# The forced oscillator: evolution operator and closed-loop phase

### 1. At the Hamiltonian: the premises and the signs

A particle of mass $m$ moves along $x$ in a harmonic well of constant angular frequency $\omega>0$. From $t=0$ onward it feels a prescribed force $F(t)$, which is real, piecewise continuous and independent of position. Nothing else couples to it, and no limit is placed on the strength of the force or on its rate of change. A positive $F$ pushes toward positive $x$, so

$$H(t)=H_0-F(t)\,x,\qquad H_0=\frac{p^2}{2m}+\frac12m\omega^2x^2=\hbar\omega\left(a^\dagger a+\tfrac12\right).\tag{1}$$

The ladder operators obey $[a,a^\dagger]=1$ and are fixed by

$$x=x_0(a+a^\dagger),\qquad p=ip_0(a^\dagger-a),\qquad x_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad p_0=\frac{\hbar}{2x_0}.$$

Operator identities are read on smooth, rapidly decreasing wave functions, which form a dense set. A dot means $d/dt$, and a star means complex conjugation.

### 2. At the interaction picture: where $\alpha$ comes from

Define $|\psi_I(t)\rangle=e^{iH_0t/\hbar}|\psi(t)\rangle=U(t)|\psi(0)\rangle$. Differentiation removes $H_0$ from the Schrödinger equation and leaves $i\hbar\dot U=H_IU$, with $U(0)=1$ and $H_I=-F\,e^{iH_0t/\hbar}xe^{-iH_0t/\hbar}$. The commutator $[H_0,a]=-\hbar\omega a$ gives $e^{iH_0t/\hbar}ae^{-iH_0t/\hbar}=ae^{-i\omega t}$, and therefore

$$H_I(t)=-F(t)\,x_0\left(a^\dagger e^{i\omega t}+ae^{-i\omega t}\right).\tag{2}$$

The coefficient of $a^\dagger$ in $H_I/i\hbar$ is $iFx_0e^{i\omega t}/\hbar$. Call it $\dot\alpha$ and choose $\alpha(0)=0$. Since $x_0/\hbar=(2m\hbar\omega)^{-1/2}$,

$$\boxed{\alpha(t)=\frac{i}{\sqrt{2m\hbar\omega}}\int_0^tF(s)\,e^{i\omega s}\,ds.}\tag{3}$$

Because $F$ is real, the coefficient of $a$ is $-\dot\alpha^*$. For any complex number $z$ define

$$A(z)=za^\dagger-z^*a,\qquad D(z)=e^{A(z)}.$$

The operator $A(z)$ is anti-Hermitian, so the displacement operator $D(z)$ is unitary, with $D(z)^\dagger=D(-z)$. The equation to be solved now reads

$$\dot U=A(\dot\alpha)\,U,\qquad H_I=i\hbar A(\dot\alpha).\tag{4}$$

### 3. At the exponential: why $D(\alpha)$ is not yet the solution

The time derivative of $A(\alpha)$ is $A(\dot\alpha)$. To differentiate its exponential we need the commutator of the two. From $[a,a^\dagger]=1$,

$$[A(z),A(w)]=zw^*-z^*w=-2i\,\mathrm{Im}(z^*w).\tag{5}$$

This is a number, and it commutes with every operator. For any pair $X,Y$ whose commutator is a number, the derivative of $e^{\lambda X}Ye^{-\lambda X}$ with respect to $\lambda$ is the constant $[X,Y]$. Integration from $\lambda=0$ gives

$$e^{\lambda X}Ye^{-\lambda X}=Y+\lambda[X,Y].\tag{6}$$

Duhamel's formula for the derivative of an exponential, combined with (6) for $Y=\dot X$, yields

$$\frac{d}{dt}e^{X}=\int_0^1e^{\lambda X}\dot Xe^{-\lambda X}\,d\lambda\;e^{X}=\left(\dot X+\tfrac12[X,\dot X]\right)e^{X}.$$

The factor $\tfrac12$ is the integral of $\lambda$ from 0 to 1. With $X=A(\alpha)$ it cancels the 2 in (5):

$$\frac{d}{dt}D(\alpha)=\left[A(\dot\alpha)-i\,\mathrm{Im}(\alpha^*\dot\alpha)\right]D(\alpha).\tag{7}$$

Thus $D(\alpha)$ misses equation (4) by an imaginary number in the bracket, and a phase factor can supply that number.

### 4. At the solution: the phase, and why there is no other solution

Put $U=e^{i\phi}D(\alpha)$ with real $\phi(t)$. By (7),

$$\dot U=\left[A(\dot\alpha)+i\dot\phi-i\,\mathrm{Im}(\alpha^*\dot\alpha)\right]U.$$

This is (4) when the last two terms cancel, and $U(0)=1$ is met by $\phi(0)=0$. Hence

$$\boxed{U(t)=e^{i\phi(t)}D\big(\alpha(t)\big),\qquad\phi(t)=\int_0^t\mathrm{Im}(\alpha^*\dot\alpha)\,ds.}\tag{8}$$

If $W$ is any solution of (4) with $W(0)=1$, anti-Hermiticity gives

$$\frac{d}{dt}(U^\dagger W)=U^\dagger\left[-A(\dot\alpha)+A(\dot\alpha)\right]W=0.$$

So $U^\dagger W=1$ at all times, and $W=U$.

To express $\phi$ through the force, insert (3). The factor $-i$ in $\alpha^*$ and the factor $i$ in $\dot\alpha$ multiply to 1, which leaves

$$\alpha^*(s)\,\dot\alpha(s)=\frac{1}{2m\hbar\omega}\int_0^sF(s)F(s')\,e^{i\omega(s-s')}\,ds'.$$

Taking the imaginary part and integrating over $s$,

$$\boxed{\phi(t)=\frac{1}{2m\hbar\omega}\int_0^tds\int_0^sds'\,F(s)F(s')\sin\omega(s-s').}\tag{9}$$

The ordering $s'<s$ arises because $\alpha(s)$ contains the force up to time $s$. It cannot be dropped: the integrand is antisymmetric in $s$ and $s'$, so its integral over the full square is zero. Reversing the sign of $F$ reverses $\alpha$ and leaves $\phi$ unchanged.

### 5. At the word "displacement": what is displaced

Since $[-A(z),a]=z$, equation (6) gives

$$D(z)^\dagger aD(z)=a+z.\tag{10}$$

A state with initial mean $\langle a\rangle=\beta$ therefore has the mean $\beta+\alpha(t)$ in the interaction picture, and its moments about the mean do not change. The complex $\alpha$ plane is a phase plane that rotates with the free oscillator. Its position and momentum coordinates are $x_I=2x_0\,\mathrm{Re}\,\alpha$ and $p_I=2p_0\,\mathrm{Im}\,\alpha$.

In the laboratory the mean position is $2x_0\,\mathrm{Re}[(\beta+\alpha)e^{-i\omega t}]$. By (3), the part of it caused by the force is

$$x_{\rm cl}(t)=\frac{1}{m\omega}\int_0^tF(s)\sin\omega(t-s)\,ds.$$

Two differentiations show that this is the solution of $m\ddot x+m\omega^2x=F$ that starts from rest at the origin. Comparison with (9) gives the phase in terms of the classical response:

$$\phi(t)=\frac{1}{2\hbar}\int_0^tF(s)\,x_{\rm cl}(s)\,ds.$$

### 6. At "twice the area": which area

The path closes at time $T$ if $\alpha(T)=0$. By (3), this means that the force, restricted to the interval from 0 to $T$, has no Fourier component at $\omega$. Write $\alpha=u+iv$, so that $\mathrm{Im}(\alpha^*d\alpha)=u\,dv-v\,du$. The path is continuous and has a piecewise continuous derivative, because $F$ is piecewise continuous. Green's theorem then applies, and with $D(0)=1$ it gives

$$\boxed{U(T)=e^{i\phi(T)}\,\mathbf 1,\qquad\phi(T)=\oint(u\,dv-v\,du)=2S.}\tag{11}$$

Here $S$ is the signed area. Each region counts as many times as the path winds around it, with counterclockwise turns positive. For a loop that is traversed once and does not cross itself, $|\phi|$ is twice the enclosed area. Two lobes of equal area and opposite sense give $\phi=0$.

The factor 2 belongs to the scale of $\alpha$. Since $dx_I\,dp_I=4x_0p_0\,du\,dv=2\hbar\,du\,dv$, the phase equals the signed area in the $(x_I,p_I)$ plane divided by $\hbar$.

A constant force $F_0$ checks both the factor and the sign. Equation (3) gives $\alpha=r(e^{i\omega t}-1)$ with $r=F_0x_0/\hbar\omega$, a counterclockwise circle that closes at $T=2\pi/\omega$. Then

$$2S=2\pi r^2=\frac{F_0^2\,T}{2m\hbar\omega^2}.$$

Completing the square in (1) shows independently that every level is shifted by $\Delta E=-F_0^2/2m\omega^2$. The phase $-\Delta E\,T/\hbar$ acquired in one period agrees with $2S$.

### 7. At "for any initial state": where the state drops out

The Baker–Campbell–Hausdorff formula reads $e^Xe^Y=e^{[X,Y]/2}e^{X+Y}$ when $[X,Y]$ is a number. With (5) it gives

$$D(z)D(w)=e^{i\,\mathrm{Im}(zw^*)}D(z+w).\tag{12}$$

A coherent state $|\beta\rangle=D(\beta)|0\rangle$ therefore evolves into

$$U(t)|\beta\rangle=e^{i\phi+i\,\mathrm{Im}(\alpha\beta^*)}\,|\beta+\alpha\rangle.$$

Along the way the phase depends on $\beta$, but the dependent term vanishes when $\alpha$ returns to zero. Equation (11) extends this to all states, because it is an operator identity. Every number state and every superposition acquires the same factor, and every density operator returns to itself.

This return takes place in the interaction picture. In the laboratory the evolution over the closed loop is $e^{i\phi}e^{-iH_0T/\hbar}$, so $\phi$ is the phase relative to an oscillator that was left undriven.

### 8. At the word "geometric": the relation to the Berry phase

For a cyclic evolution, the Aharonov–Anandan phase $\gamma_g$ is defined as the total phase minus the dynamical phase $\gamma_d$. It is the form of the Berry phase that needs no adiabatic premise. We apply this definition in the interaction picture, to a state with finite mean $\beta$. Equations (4) and (10) give

$$\langle H_I\rangle=-2\hbar\,\mathrm{Im}\left[(\beta+\alpha)^*\dot\alpha\right].$$

The term in $\beta$ integrates to zero around a closed loop, so

$$\gamma_d=-\frac1\hbar\int_0^T\langle H_I\rangle\,dt=2\phi=4S,\qquad\gamma_g=\phi-\gamma_d=-2S\pmod{2\pi}.$$

The total phase $2S$ is thus the sum of a dynamical part $4S$ and an Aharonov–Anandan part $-2S$. It is fixed by the area because both parts are.

### 9. At the closure condition: what an open path leaves behind

The Baker–Campbell–Hausdorff formula also gives the normally ordered form

$$D(z)=e^{-|z|^2/2}\,e^{za^\dagger}e^{-z^*a}.$$

Expand both exponentials between number states. In a diagonal element the surviving terms have equal powers of $a^\dagger$ and $a$, and $\langle n|a^{\dagger l}a^l|n\rangle=n!/(n-l)!$ for $l\le n$. Hence

$$\langle n|D(z)|n\rangle=e^{-|z|^2/2}\sum_{l=0}^n\binom nl\frac{(-|z|^2)^l}{l!}.$$

A thermal state has the weights $(1-\kappa)\kappa^n$, with $0\le\kappa<1$ and mean occupation $\bar n=\kappa/(1-\kappa)$. The binomial series gives $\sum_n(1-\kappa)\kappa^n\binom nl=\bar n^l$. The remaining sum over $l$ is an exponential series, and

$$\chi(z)\equiv\langle D(z)\rangle_{\rm thermal}=\exp\left[-\left(\bar n+\tfrac12\right)|z|^2\right].\tag{13}$$

Interference between a driven and an undriven evolution is governed by $\langle U\rangle=e^{i\phi}\chi(\alpha)$. An open path reduces its contrast by a factor that depends on the temperature. A closed path has $\chi=1$ at every temperature.

### 10. At the circle: a sinusoidal force with both rotating terms kept

Take $F=F_0\sin\Omega t$ for $0\le t\le T$, with $\Omega>0$ and $\Omega\ne\omega$. Define

$$g=\frac{F_0}{\sqrt{2m\hbar\omega}},\qquad\delta=\omega-\Omega,\qquad\Sigma=\omega+\Omega.$$

Writing the sine as two exponentials in (3) gives

$$\alpha(t)=\frac{ig}{2}\left[\frac{e^{i\delta t}-1}{\delta}-\frac{e^{i\Sigma t}-1}{\Sigma}\right].\tag{14}$$

The path is the sum of a slow circular motion of radius $r_1=|g/2\delta|$ and a fast one of radius $r_2=|g/2\Sigma|$. The slow circle runs counterclockwise for a drive below resonance and clockwise for a drive above it.

The inner integral of (9) is

$$\int_0^s\sin\Omega s'\,\sin\omega(s-s')\,ds'=\frac{\omega\sin\Omega s-\Omega\sin\omega s}{\omega^2-\Omega^2}.$$

Multiplying by $g^2\sin\Omega s$ and integrating once more,

$$\phi(t)=\frac{g^2}{\omega^2-\Omega^2}\left[\frac{\omega t}{2}-\frac{\omega\sin2\Omega t}{4\Omega}-\frac{\Omega}{2}\left(\frac{\sin\delta t}{\delta}-\frac{\sin\Sigma t}{\Sigma}\right)\right].$$

Let the pulse contain a whole number of drive periods. Then $\sin2\Omega T=0$ and $e^{i\delta T}=e^{i\Sigma T}=e^{i\omega T}$. With $1/\delta-1/\Sigma=2\Omega/(\omega^2-\Omega^2)$, the end values are

$$\alpha(T)=\frac{ig\Omega\left(e^{i\omega T}-1\right)}{\omega^2-\Omega^2},\qquad\phi(T)=\frac{g^2}{\omega^2-\Omega^2}\left[\frac{\omega T}{2}-\frac{\Omega^2\sin\omega T}{\omega^2-\Omega^2}\right].\tag{15}$$

The loop closes if the pulse also contains a whole number of oscillator periods. Choose $\omega T=2\pi N$ and $\Omega T=2\pi(N-1)$, with an integer $N\ge2$. Then $\delta T=2\pi$ and $\Sigma T=2\pi(2N-1)$, and (15) becomes

$$\phi(T)=\frac{g^2T}{4}\left(\frac1\delta+\frac1\Sigma\right)=2\left[\pi r_1^2+(2N-1)\,\pi r_2^2\right].\tag{16}$$

This is (11), with the slow circle counted once and the fast circle $2N-1$ times. The fast term is $\delta/\Sigma=1/(2N-1)$ of the slow one.

### 11. At "two ions": reduction to forced oscillators

Two ions, each of mass $m$ and charge $e$, move along the axis of a harmonic trap of angular frequency $\omega_z$. Their equilibrium positions are $\pm d/2$. Balancing the trap force $m\omega_z^2d/2$ against the repulsion $e^2/4\pi\varepsilon_0d^2$ gives

$$d^3=\frac{e^2}{2\pi\varepsilon_0m\omega_z^2}.\tag{17}$$

Write the positions as $z_1=d/2+\xi_1$ and $z_2=-d/2+\xi_2$. As a premise of the model, the potential is kept to second order in the displacements $\xi_j$. The Coulomb energy contributes $e^2(\xi_1-\xi_2)^2/4\pi\varepsilon_0d^3$, so by (17) the quadratic potential is

$$\tfrac12m\omega_z^2\left[\xi_1^2+\xi_2^2+(\xi_1-\xi_2)^2\right]=\tfrac12m\omega_z^2\left(Q_{\rm cm}^2+3Q_{\rm st}^2\right).$$

Here $Q_{\rm cm}=(\xi_1+\xi_2)/\sqrt2$ is the centre-of-mass coordinate and $Q_{\rm st}=(\xi_1-\xi_2)/\sqrt2$ is the stretch coordinate. The transformation is orthogonal, so both modes have mass $m$. Their frequencies are $\omega_{\rm cm}=\omega_z$ and $\omega_{\rm st}=\sqrt3\,\omega_z$.

Each ion has two internal states, $\uparrow$ and $\downarrow$, on which the Pauli operator $\sigma_j$ takes the values $+1$ and $-1$. Their free evolution is absorbed in the interaction picture. The light is modelled as a moving interference pattern that shifts the two states oppositely, without spin flips or photon scattering:

$$V_j=-\sigma_jV_0\cos\left[k(z_j-d/2)-\Omega t\right].$$

We require $kd=2\pi M$ with integer $M$, so that both ions see the same optical phase. A further premise is that $V_j$ is kept to first order in $k\xi_j$:

$$V_j=-\sigma_jV_0\cos\Omega t-\sigma_jf_0\,\xi_j\sin\Omega t,\qquad f_0=kV_0.$$

The first term commutes with the whole Hamiltonian and integrates to zero over a whole number of drive periods. The second is a spin-dependent force. Summed over the ions, it drives the modes with

$$F_{\rm cm}=\frac{\sigma_1+\sigma_2}{\sqrt2}f_0\sin\Omega t,\qquad F_{\rm st}=\frac{\sigma_1-\sigma_2}{\sqrt2}f_0\sin\Omega t.$$

Both $\sigma_j$ are conserved. In each of the four spin sectors they are numbers, and the Hamiltonian is a sum of two commuting copies of (1). Parallel spins drive the centre-of-mass mode, and antiparallel spins drive the stretch mode. In either case the amplitude is $F_0=\sqrt2\,\sigma_1f_0$, so that $g=\sigma_1g_\mu$ with

$$g_\mu=\frac{f_0}{\sqrt{m\hbar\omega_\mu}},\qquad\mu={\rm cm},\ {\rm st}.\tag{18}$$

### 12. At the gate: how the phase becomes observable

Close the stretch loop by choosing $\omega_{\rm st}T=2\pi N$ and $\Omega T=2\pi(N-1)$. Let $\alpha_\mu$ and $\phi_\mu$ be the values (15) for $g=g_\mu$ and $\omega=\omega_\mu$. Equation (8) then gives

$$U(T)=\begin{cases}e^{i\phi_{\rm st}}&\text{for }\uparrow\downarrow,\ \downarrow\uparrow,\\ e^{i\phi_{\rm cm}}D_{\rm cm}(\sigma_1\alpha_{\rm cm})&\text{for }\uparrow\uparrow,\ \downarrow\downarrow.\end{cases}$$

The loop phase is now a relative phase between spin sectors. Start each ion in $(|\uparrow\rangle+|\downarrow\rangle)/\sqrt2$, uncorrelated with the motion. The phase factors by themselves produce

$$|\Psi\rangle=\tfrac12\left[e^{i\phi_{\rm cm}}\big(|\uparrow\uparrow\rangle+|\downarrow\downarrow\rangle\big)+e^{i\phi_{\rm st}}\big(|\uparrow\downarrow\rangle+|\downarrow\uparrow\rangle\big)\right].$$

Put $\theta=\phi_{\rm st}-\phi_{\rm cm}$. The reduced density matrix of one ion has diagonal elements $\tfrac12$ and off-diagonal elements $\tfrac12\cos\theta$. Its eigenvalues are $\tfrac12(1\pm\cos\theta)$, so $|\Psi\rangle$ is maximally entangled at $\theta=\pi/2$. Both phases are proportional to $f_0^2$. For $N\ge3$ we have $\Omega^2\ge\tfrac43\omega_z^2$, so $0<\Omega^2/(\Omega^2-\omega_z^2)\le4<\omega_zT/2$, and (15) gives $\phi_{\rm cm}<0<\phi_{\rm st}$. For these $N$ the condition $\theta=\pi/2$ fixes the force.

The centre-of-mass path stays open. By (15), $|\alpha_{\rm cm}|$ is proportional to $|\sin(\pi N/\sqrt3)|$, which is nonzero because $\sqrt3$ is irrational. Projecting the final state on $|\Psi\rangle$ leaves the Hermitian operator

$$K=\tfrac14\left[2+D_{\rm cm}(\alpha_{\rm cm})+D_{\rm cm}(-\alpha_{\rm cm})\right]$$

acting on the motion, and the probability of finding $|\Psi\rangle$ is $P=\langle K^2\rangle$. By (12), $D(z)^2=D(2z)$ and $D(z)D(-z)=1$. By (13), $\chi(2z)=\chi(z)^4$. For a thermal centre-of-mass mode it follows that

$$P=\frac{3+4\chi+\chi^4}{8},\qquad\chi=\chi(\alpha_{\rm cm}).\tag{19}$$

The state of the stretch mode does not enter, because its loop is closed.

### 13. At the numbers: two Be⁺ ions

Take the ion mass as 9.012 amu. The model has four assumed parameters: a trap frequency $\omega_z/2\pi$ of 2 MHz, a pulse of $N$ = 100 stretch periods, $M$ = 5 periods of the light pattern between the ions, and a centre-of-mass occupation $\bar n$ = 1. The results below belong to this model, with its quadratic potential and its position-independent force.

Equation (17) and the closure conditions fix the geometry and the timing. Equations (15) and (18), with $\theta=\pi/2$, fix the force.

| Quantity | Value |
|---|---|
| Ion spacing $d$ | 5.80 µm |
| Stretch frequency $\omega_{\rm st}/2\pi$ | 3.46 MHz |
| Stretch detuning $\delta/2\pi$ | 34.6 kHz |
| Pulse length $T$ | 28.9 µs |
| Force amplitude per ion $f_0$ | 1.25 × 10⁻²¹ N |
| Light-shift amplitude $V_0/h$ | 349 kHz |
| Slow radius $r_1$ of the stretch loop | 0.491 |
| Fast radius $r_2$ of the stretch loop | 0.00247 |

For antiparallel spins the slow circle is traversed once and the fast circle 199 times. By (16) the signed area is $S$ = 0.7621, and the closed-loop phase is $\phi_{\rm st}=2S$ = 1.524 rad for every initial state of the stretch mode.

As the time $t$ runs through the pulse, with the force and detuning of the table held fixed, the plot follows the distance $|\alpha(t)|$ and the phase $\phi(t)$ of the stretch mode. The distance grows to about $2r_1$ = 0.98 at mid-pulse and returns to zero at $T$ = 28.9 µs, while the phase rises fastest where the path is farthest from the origin and levels off at $2S$. The phase of the centre-of-mass (c.m.) mode, which parallel spins drive far above its resonance, drifts only slightly below zero over the same time.

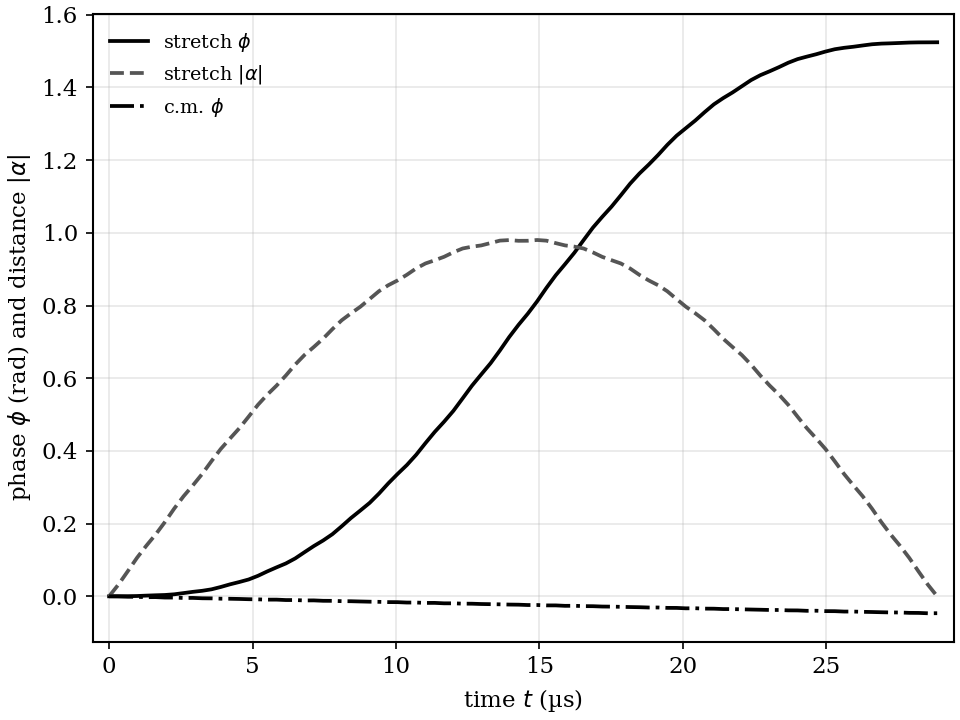

For parallel spins, (15) gives $\phi_{\rm cm}$ = -0.047 rad. This phase is negative, so it adds to the difference $\theta$ = 1.571 rad, of which it supplies 3.0 percent. The centre-of-mass path ends at a distance $|\alpha_{\rm cm}|$ = 0.0293 from the origin, which gives $\chi$ = 0.99871. By (19), the two ions are found in the maximally entangled state $|\Psi\rangle$ with probability $P$ = 0.99872.